\section{Elastic constants of zinc from a phonon caustic}

A heat pulse released at a point of a crystal spreads ballistically when its phonons cross the crystal without scattering. The arrival times on the symmetry axis of zinc then determine two elastic constants. These constants in turn fix the enhancement factors and the caustics.

\subsection{Premises and the enhancement factor}

The phonons are taken as nondispersive, so that $\omega(\mathbf k)$ is homogeneous of degree one. The source emits each mode uniformly over the directions of $\mathbf k$. Source and detector are points.

The slowness vector is $\mathbf s=\mathbf k/\omega$, and the slowness surface is $\omega(\mathbf s)=1$. The group velocity $\mathbf V=\nabla_{\mathbf k}\omega$ is normal to this surface, and Euler's theorem for homogeneous functions gives $\mathbf s\cdot\mathbf V=1$. If $\psi$ is the angle between $\mathbf s$ and $\mathbf V$, then $\cos\psi=1/(sV)$.

A surface element $dS$ subtends the solid angle $d\Omega_k=\cos\psi\,dS/s^2$ at the origin. Its normals fill $d\Omega_v=|K|\,dS$, where $K$ is the Gaussian curvature. The flux per solid angle of $\mathbf V$ is therefore multiplied by
\begin{equation}
A=\frac{d\Omega_k}{d\Omega_v}=\frac{1}{s^3V|K|}.
\label{eq:A}
\end{equation}
If several points of the surface have the same normal direction, their contributions add. Where $K=0$, $A$ diverges, and the corresponding directions of $\mathbf V$ form a caustic.

\subsection{Slowness surface of a hexagonal crystal}

Let $z$ lie along the sixfold axis and let $x$ be the distance from it. Slownesses are measured in units of $\sqrt{\rho/C_{44}}$, where $\rho$ is the density, and velocities in the inverse unit. This scaling leaves $A$ unchanged. Define
\begin{equation}
\alpha=\frac{C_{11}}{C_{44}},\quad
\gamma=\frac{C_{33}}{C_{44}},\quad
\delta=\frac{C_{13}+C_{44}}{C_{44}},\quad
\beta=\frac{C_{11}-C_{12}}{2C_{44}},
\end{equation}
with $\gamma>1$ and $\delta>0$ as premises. For polarisation in the plane of $\mathbf s$ and the axis, the Christoffel equation with $X=x^2$ and $Z=z^2$ reads
\begin{equation}
F=(\alpha X+Z-1)(X+\gamma Z-1)-\delta^2XZ=0.
\label{eq:F}
\end{equation}
Expanded, with $G=\alpha\gamma+1-\delta^2$, it is
\begin{equation}
F=\alpha X^2+\gamma Z^2+GXZ-(\alpha+1)X-(\gamma+1)Z+1 .
\label{eq:Fexp}
\end{equation}

The remaining, horizontally polarised mode has the ellipsoid $\beta x^2+z^2=1$. There $\mathbf V=(\beta x,z)$ and $K=\beta^2/V^4$. With $\theta$ the angle of $\mathbf s$ from the axis, equation (\ref{eq:A}) gives
\begin{equation}
A_{\rm H}=\frac{(\beta^2\sin^2\theta+\cos^2\theta)^{3/2}}{\beta^2},
\qquad A_{\rm H}(0)=\frac1{\beta^2}.
\label{eq:AH}
\end{equation}

\subsection{Three pulses on the axis}

A plate of thickness $L$ is cut perpendicular to the axis, and the detector lies opposite the source. Only phonons with $\mathbf V$ along $z$ reach it. For them $\mathbf s\cdot\mathbf V=1$ gives $V=1/s_z$, so the travel time is $t=Ls_z$, even when $\mathbf s$ is tilted.

At $x=0$ equation (\ref{eq:F}) has the roots $Z=1/\gamma$ (longitudinal, time $t_L$) and $Z=1$ (transverse, time $t_T$). The horizontally polarised mode also arrives at $t_T$. Hence
\begin{equation}
\gamma=(t_T/t_L)^2 .
\label{eq:gamma}
\end{equation}

The normal can also be axial at $x\ne0$. This requires $\partial F/\partial X=0$ together with $F=0$, so that $F$, as a quadratic in $X$, has a double root. By rotational symmetry such points form a ring. Let $t_F$ be the corresponding arrival time, and from here on let $Z$ and $X$ denote the values on the ring. The product and the sum of the equal roots give
\begin{equation}
Z=\left(\frac{t_F}{t_T}\right)^2,\qquad
X=\sqrt{\frac{(Z-1)(\gamma Z-1)}{\alpha}},\qquad
G=\frac{\alpha+1-2\alpha X}{Z}.
\label{eq:ring}
\end{equation}
The positive root is taken because $X=x^2$. The definition of $G$ now yields the unknown coupling,
\begin{equation}
\delta^2=\alpha\gamma+1-G .
\label{eq:delta}
\end{equation}

For $t_F>t_T$ both diagonal elements $\alpha X+Z$ and $X+\gamma Z$ of the Christoffel matrix exceed 1. One of its eigenvalues is 1, so the other exceeds 1 and belongs to a faster mode. The ring therefore lies on the slower of the two sheets described by (\ref{eq:F}).

\subsection{Readings and inversion}

The following readings for a zinc plate were made for this exercise and rounded to whole nanoseconds:
\begin{center}
\begin{tabular}{lccc}
pulse & $t_L$ & $t_T$ & $t_F$\\
time (ns) & 1675 & 2147 & 2424
\end{tabular}
\end{center}
Each has an independent standard uncertainty of 4 ns. The first pulse is assigned to the longitudinal mode, the second to the transverse modes and the third to the ring. The constants $C_{11}=$ 163.68 GPa, $C_{12}=$ 36.4 GPa and $C_{44}=$ 38.79 GPa are room-temperature values compiled by Blaschke, and they enter the model as fixed inputs. The constants $C_{33}$ and $C_{13}$ are to be found. Neither $L$ nor $\rho$ is needed.

From the inputs $\alpha=$ 4.220, and from the readings $\gamma=$ 1.643 and $Z=$ 1.275. Equation (\ref{eq:ring}) gives $X=$ 0.2669 and $G=$ 2.328, and (\ref{eq:delta}) gives $\delta^2=$ 5.605. Therefore
\begin{equation}
C_{33}=\gamma C_{44},\qquad C_{13}=(\delta-1)C_{44},
\end{equation}
which are 63.7 GPa and 53.0 GPa.

\subsection{How the timing errors carry through}

Small changes of the data keep the ring on $F=0$. Since $\partial F/\partial X=0$ there, the change of $X$ drops out to first order. Differentiating (\ref{eq:F}) leaves
\begin{equation}
d(\delta^2)=a\,d\gamma+b\,dZ+c\,d\alpha,
\label{eq:dd}
\end{equation}
\begin{equation}
a=\frac{\alpha X+Z-1}{X},\qquad
b=\frac{F_Z}{XZ},\qquad
c=\frac{X+\gamma Z-1}{Z},
\end{equation}
where $F_Z=GX+2\gamma Z-\gamma-1$ is the derivative of (\ref{eq:Fexp}) with respect to $Z$.

Let $\epsilon_i=dt_i/t_i$. Then $d\gamma=2\gamma(\epsilon_T-\epsilon_L)$ and $dZ=2Z(\epsilon_F-\epsilon_T)$. With fixed $\alpha$,
\begin{equation}
d(\delta^2)=\sum_i c_i\epsilon_i,\quad
c_L=-2\gamma a,\quad c_T=2\gamma a-2Zb,\quad c_F=2Zb.
\label{eq:ci}
\end{equation}
The coefficients are $c_L=$ −17.2, $c_T=$ 1.01 and $c_F=$ 16.2. The two contributions to $c_T$ have opposite signs, and $c_T$ is the smallest of the three in magnitude.

With $u_i=\sigma_t/t_i$ for the relative standard uncertainties, independence of the readings gives
\begin{equation}
\sigma(C_{33})=2C_{33}\sqrt{u_L^2+u_T^2},\qquad
\sigma(C_{13})=\frac{C_{44}}{2\delta}\sqrt{\sum_i c_i^2u_i^2}.
\label{eq:sig}
\end{equation}
These are 0.39 GPa and 0.40 GPa. The two results share $t_L$ and $t_T$, and their correlation coefficient is
\begin{equation}
r=\frac{c_Tu_T^2-c_Lu_L^2}{\sqrt{u_L^2+u_T^2}\,\sqrt{\sum_i c_i^2u_i^2}},
\end{equation}
equal to 0.68. The errors of the two constants are therefore not independent. Below, the uncertainties of quantities that depend on both constants are propagated from the times.

An error in the input $C_{11}$ acts through $c$. At fixed $C_{44}$, $\partial C_{13}/\partial C_{11}=c/(2\delta)$, so each GPa of error in $C_{11}$ shifts $C_{13}$ by 0.23 GPa.

\subsection{Enhancement factors implied by the constants}

At a pole of a sheet, where it crosses the axis, the two principal curvatures equal a common value $\kappa$ and $V=1/s$. Thus $A=1/m^2$ with $m=s\kappa$, counted positive for a convex sheet. Near the pole $m=-dZ/dX$ along the sheet. Differentiation of (\ref{eq:Fexp}) at $X=0$ gives, for the longitudinal sheet and the slower sheet respectively,
\begin{equation}
m_L=\frac{1+h}{\gamma},\qquad m_T=\alpha-h,\qquad h=\frac{\delta^2}{\gamma-1}.
\label{eq:m}
\end{equation}

The changes follow from $dh=[d(\delta^2)-h\,d\gamma]/(\gamma-1)=\sum_i h_i\epsilon_i$, where
\begin{equation}
h_L=\frac{c_L+2\gamma h}{\gamma-1},\quad
h_T=\frac{c_T-2\gamma h}{\gamma-1},\quad
h_F=\frac{c_F}{\gamma-1}.
\end{equation}
Hence $\sigma(A_T)/A_T=2\sigma(h)/|m_T|$ with $\sigma(h)^2=\sum_i h_i^2u_i^2$. For the longitudinal pulse,
\begin{equation}
d\ln A_L=4(\epsilon_T-\epsilon_L)-\frac{2\,dh}{1+h},
\end{equation}
whose coefficients of $\epsilon_i$ are combined in quadrature in the same way.

The results are $A_L=$ 0.0286, with a relative uncertainty of 3.1\,\%, and $A_T=$ 0.0494, with 4.4\,\%. The horizontally polarised mode has $A_{\rm H}(0)=$ 0.372 by (\ref{eq:AH}). All three direct pulses are weakened by focusing, since $A<1$.

The value $m_T=$ −4.50 lies 45 standard uncertainties below zero. The slower sheet is therefore concave at its pole.

\subsection{The caustics}

On the ring the meridional curvature follows from two derivatives of $F(x^2,z^2)=0$:
\begin{equation}
\kappa_1=\frac{4\alpha X}{zF_Z}.
\end{equation}
It is positive here, so the meridional section is convex at the ring. The second principal curvature of a surface of revolution is $\kappa_2=\sin\Theta/x$, where $\Theta$ is the angle of $\mathbf V$ from the axis. It vanishes on the ring. Close to the axis, with $V\to1/z$, equation (\ref{eq:A}) becomes
\begin{equation}
A\simeq\frac{B}{\Theta},\qquad
B=\frac{xz}{s^3\kappa_1},\qquad s^2=X+Z .
\label{eq:B}
\end{equation}
For each direction near the axis, two points contribute, one near each of two opposite points of the ring. Averaging $2B/\Theta$ over a cone of small half-angle $\Theta_0$ gives
\begin{equation}
\bar A=\frac{1}{\pi\Theta_0^2}\int_0^{\Theta_0}\frac{2B}{\Theta}\,2\pi\Theta\,d\Theta=\frac{4B}{\Theta_0}.
\end{equation}
The inferred constants give $B=$ 0.165. For an assumed detector half-angle of 0.02 rad, $\bar A=$ 33.1, which exceeds the sum $A_T+A_{\rm H}(0)$ of the direct transverse pulses. The third pulse is thus carried by a caustic on the axis, although its slowness vectors are tilted by 24.6$^\circ$.

A second caustic follows from the change of curvature. Solving (\ref{eq:Fexp}) for the slower sheet gives
\begin{equation}
z(x)^2=\frac{g+\sqrt{g^2-4\gamma(1-x^2)(1-\alpha x^2)}}{2\gamma},\qquad g=\gamma+1-Gx^2 .
\end{equation}
The slope $dz/dx$ is zero at the pole and again at the ring, and it is positive just outside the pole because $m_T<0$. It has a maximum in between, where $d^2z/dx^2=0$ and hence $K=0$. The normals there form a cone about the axis with half-angle $\Theta_c=\arctan(dz/dx)_{\max}$, which is 21.3$^\circ$. The same two constants thus predict a bright circle of radius $L\tan\Theta_c$ on the far face of the plate.

The axial slowness $z$ of the slower sheet is plotted against the distance $x$ from the axis, with $\alpha=$ 4.220, $\gamma=$ 1.643 and $\delta^2=$ 5.605 held fixed. From the concave pole the curve rises to its steepest point at $x=$ 0.173, whose normals form the cone of half-angle $\Theta_c$. It is level again at its maximum at $x=$ 0.517, the ring that sends the third pulse along the axis.

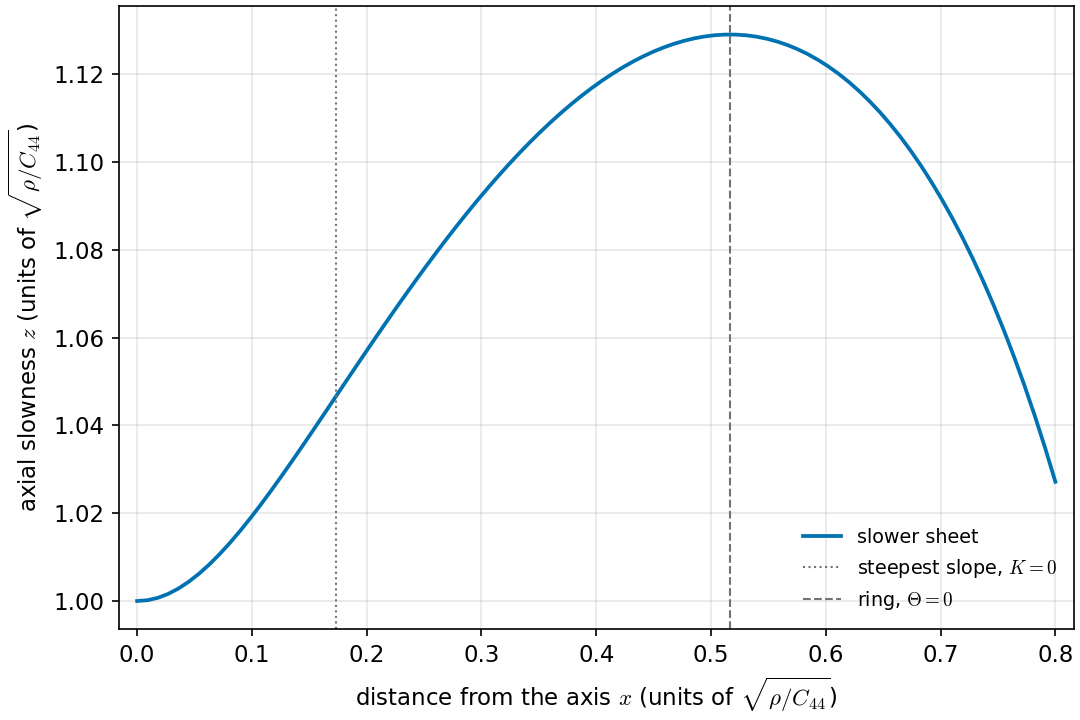

The inferred constants can finally be set against the values compiled by Blaschke, $C_{33}=$ 63.47 GPa and $C_{13}=$ 53 GPa. Each differs from the inferred value by less than one standard uncertainty of (\ref{eq:sig}).